\section*{Oxygen locking of a dislocation: response to changes in the heat treatment}

A Czochralski silicon wafer with $c_0=8 \times 10^{17}$ oxygen atoms per cm$^3$ is held at $650\,^{\circ}$C for $t=2$ s. Oxygen drifts to a resting dislocation and raises the shear stress needed to set it gliding. In which direction, and by how much, does this unlocking stress change in each of the following cases?

\begin{itemize}
\item[(a)] The oxygen content falls to $6 \times 10^{17}$ cm$^{-3}$.
\item[(b)] The hold time is doubled.
\item[(c)] The temperature is raised or lowered by $25$ K.
\item[(d)] The migration barrier of oxygen rises by $0.05$ eV.
\item[(e)] The oxygen--dislocation interaction strengthens by $20$\%, alone or together with the energy needed for release.
\item[(f)] The interaction changes sign.
\end{itemize}

\subsection*{Model}

Take a straight, rigid edge dislocation with Burgers vector of length $b$. In the plane normal to the line, $r$ is the distance from the core and $\theta$ the angle from the glide plane. An oxygen atom has the interaction energy
\begin{equation}
U=\frac{A\sin\theta}{r},\qquad A>0,
\end{equation}
so the side with $\sin\theta<0$ attracts. The oxygen is initially uniform and the core empty. The atoms move independently through a continuum by drift in this field, and diffusion down concentration gradients is left out. The core keeps every atom that arrives, without saturating or altering $U$.

By the Einstein relation the mobility is $D/kT$, where $k$ is Boltzmann's constant, $T$ the absolute temperature and $D=D_0\exp(-E_m/kT)$ the diffusivity, with migration barrier $E_m$. The parameters $A$, $D_0$, $E_m$ and $b$ are taken as independent of temperature.

\subsection*{Capture}

With $\beta=AD/kT$, the drift velocity $-(D/kT)\nabla U$ has the components
\begin{equation}
\frac{dr}{dt}=\frac{\beta\sin\theta}{r^2},\qquad
r\frac{d\theta}{dt}=-\frac{\beta\cos\theta}{r^2}.
\end{equation}
Their ratio gives $dr/d\theta=-r\tan\theta$, so the paths are circles $r=R\cos\theta$ through the core, with diameter $R$. By mirror symmetry it suffices to follow the half plane $|\theta|<\pi/2$. There $d\theta/dt=-\beta/(R^3\cos^2\theta)$, and the atom reaches the core at $\theta=-\pi/2$. Starting from $(r,\theta)$, it needs the time
\begin{equation}
t_a=\frac{r^3 f(\theta)}{\beta\cos^3\theta},\qquad
f(\theta)=\int_{-\pi/2}^{\theta}\cos^2u\,du
=\frac{\theta+\pi/2+\sin\theta\cos\theta}{2}.
\end{equation}
The atoms captured by time $t$ are those with $t_a\le t$. They started inside the curve
\begin{equation}
r_c(\theta)=\ell\,\frac{\cos\theta}{f^{1/3}},\qquad \ell=(\beta t)^{1/3},
\end{equation}
where $\ell$ is the capture length. Since $df=\cos^2\theta\,d\theta$ and $f$ runs from 0 to $\pi/2$, the area enclosed in both half planes is
\begin{equation}
2\int_{-\pi/2}^{\pi/2}\frac{r_c^2}{2}\,d\theta
=\ell^2\int_0^{\pi/2}f^{-2/3}\,df=K\ell^2,\qquad
K=3\left(\frac{\pi}{2}\right)^{1/3}.
\end{equation}
Multiplying by $c_0$ gives the number of captured atoms per length of dislocation, the Cottrell--Bilby law:
\begin{equation}
n(t)=Kc_0\left(\frac{ADt}{kT}\right)^{2/3},\qquad K=3.49.
\label{eq:capture}
\end{equation}

The drift speed is $\beta/r^2$, so drift covers the distance $\ell$ in a time of order $t$, while diffusion needs a time of order $\ell^2/D$. The ratio of these times is
\begin{equation}
\varepsilon=\frac{Dt}{\ell^2}=\frac{\ell}{r_T}=\left(\frac{t}{t_*}\right)^{1/3},\qquad
r_T=\frac{A}{kT},\qquad t_*=\frac{r_T^2}{D}.
\label{eq:window}
\end{equation}
We apply the model for $b<\ell<r_T$. The first inequality expresses the continuum premise. The second, equivalent to $\varepsilon<1$, expresses the premise that drift outruns diffusion, and makes Eq.~\eqref{eq:capture} a law for early times.

\subsection*{Release}

A resolved shear stress $\tau$ exerts the glide force $\tau b$ per length of line (Peach--Koehler formula). Let release cost a temperature-independent energy $G$ per captured atom, spent uniformly over a displacement $b$ and without help from thermal activation. The work per length, $\tau b^2$, must then supply $nG$. The unlocking stress is
\begin{equation}
\tau_u=\frac{nG}{b^2}
=\frac{Kc_0G}{b^2}\left[\frac{AD_0t}{kT}\exp\left(-\frac{E_m}{kT}\right)\right]^{2/3}.
\label{eq:stress}
\end{equation}

\subsection*{Predictions by reasoning}

The stress is proportional to the concentration, the release energy and the drained area $K\ell^2$. Whatever acts through $\beta t$ enters with the power $2/3$, because $\ell^3=\beta t$. At fixed $b$, the logarithmic differential of Eq.~\eqref{eq:stress} gives, to first order,
\begin{equation}
\frac{\delta\tau_u}{\tau_u}=\frac{\delta c_0}{c_0}+\frac{\delta G}{G}
+\frac23\left[\frac{\delta A}{A}+\frac{\delta t}{t}-\frac{\delta E_m}{kT}
+\left(\frac{E_m}{kT}-1\right)\frac{\delta T}{T}\right].
\label{eq:linear}
\end{equation}

\textbf{(a) Less oxygen.} The paths and the drained area stay the same, but the area holds fewer atoms. The stress falls in proportion to $c_0$.

\textbf{(b) Longer hold.} The stress rises, by the factor $2^{2/3}$ rather than 2, because later arrivals start farther out, where the drift is slower.

\textbf{(c) Temperature.} Heating raises $D$ but lowers the factor $1/kT$ in the mobility. The first effect wins when $E_m>kT$, so heating then strengthens the locking at fixed time and cooling weakens it.

\textbf{(d) Higher barrier.} The atoms drift more slowly, and the stress falls by the factor $\exp(-2\,\delta E_m/3kT)$.

\textbf{(e) Stronger interaction.} A larger $A$ widens the drained area, so the stress rises as $A^{2/3}$. If $G$ grows in proportion to $A$, each atom also holds more firmly and the stress rises as $A^{5/3}$.

\textbf{(f) Reversed sign.} Replacing $A$ by $-A$ is the same as replacing $\theta$ by $-\theta$. The drained region is mirrored in the glide plane and keeps its area. At fixed $G$ the stress is unchanged, with $|A|$ standing for $A$ in the formulas.

\subsection*{Calculation}

Assume the model parameters $A=0.3$ eV\,nm, $D_0=0.1$ cm$^2$/s, $E_m=2.5$ eV, $G=0.5$ eV and $b=0.4$ nm. The results below belong to this model of the wafer.

At $T=923.15$ K the diffusivity is $0.225$ nm$^2$/s, so $r_T=3.77$ nm and $t_*=63.3$ s. The reference hold gives $\ell=1.19$ nm, $n=3.97 \times 10^{4}$ cm$^{-1}$ and $\tau_u=1.99$ MPa. Here $E_m/kT=31.4$, which exceeds 1, and Eq.~\eqref{eq:linear} predicts a gain of $2.20$\% per kelvin.

The table compares the first-order change from Eq.~\eqref{eq:linear} with the full change from Eq.~\eqref{eq:stress}. Every row satisfies $b<\ell<r_T$.

\begin{center}
\begin{tabular}{lrrrr}
\hline
Case & First order (\%) & Full (\%) & $\tau_u$ (MPa) & $\varepsilon$ \\
\hline
Reference, and (f) & 0 & 0 & $1.99$ & $0.32$ \\
(a) Less oxygen & $-25.0$ & $-25.0$ & $1.49$ & $0.32$ \\
(b) Doubled hold & $+66.7$ & $+58.7$ & $3.15$ & $0.40$ \\
(c) Hotter & $+54.9$ & $+70.7$ & $3.39$ & $0.42$ \\
(c) Cooler & $-54.9$ & $-43.2$ & $1.13$ & $0.23$ \\
(d) Higher barrier & $-41.9$ & $-34.2$ & $1.31$ & $0.26$ \\
(e) Larger $A$ & $+13.3$ & $+12.9$ & $2.24$ & $0.28$ \\
(e) Larger $A$ and $G$ & $+33.3$ & $+35.5$ & $2.69$ & $0.28$ \\
\hline
\end{tabular}
\end{center}

All signs agree with the reasoning. The first-order estimate reproduces (a), where the dependence is linear, and overstates the gain in (b), where it is concave. The temperature response is asymmetric: heating by $25$ K gains more than cooling by the same amount loses. That heating also gains more than doubling the hold.

The full stress of Eq.~\eqref{eq:stress} is compared in the figure with the first-order estimate of Eq.~\eqref{eq:linear}, as a function of the temperature change $\delta T$ from $650\,^{\circ}$C, with $t=2$ s, $c_0=8 \times 10^{17}$ cm$^{-3}$ and the model parameters held fixed. The full curve bends upward from its tangent, so the estimate understates the gain on heating and overstates the loss on cooling. At $\delta T=+25$ K the full stress, $3.39$ MPa, exceeds the $3.15$ MPa of the doubled hold, while the first-order line still lies just below that level.

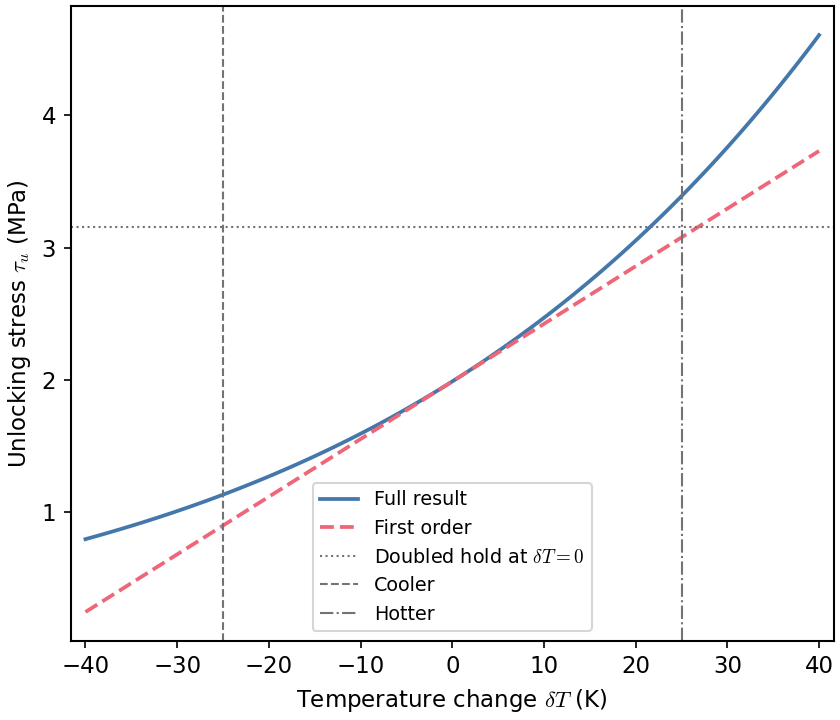

\subsection*{Consequences for slip}

The model dislocation stays locked while the resolved shear stress is below $\tau_u$. Solving Eq.~\eqref{eq:stress} for time gives the hold that builds up resistance to a stress $\tau$ applied afterwards:
\begin{equation}
t=\frac{kT}{AD}\left(\frac{\tau b^2}{Kc_0G}\right)^{3/2}.
\end{equation}
This time varies as $c_0^{-3/2}$. The leaner wafer of case (a) therefore regains the reference stress after $3.08$ s instead of $2$ s. Alternatively, solving Eq.~\eqref{eq:stress} for temperature at the original hold time calls for a rise of $13.3$ K.

The sign of the temperature response depends on what is held fixed. Substituting $\ell=\varepsilon r_T$ from Eq.~\eqref{eq:window} gives
\begin{equation}
\tau_u=\frac{Kc_0G}{b^2}\,\varepsilon^2\left(\frac{A}{kT}\right)^2,
\end{equation}
in which the diffusivity no longer appears. At equal $\varepsilon$, that is, at the same fraction of $t_*$, the stress falls as $T^{-2}$. The hotter wafer of case (c) reaches the reference value of $\varepsilon$ after $0.828$ s, with an unlocking stress $5.2$\% below the reference. Its gain at fixed time thus comes from passing through the drift stage faster.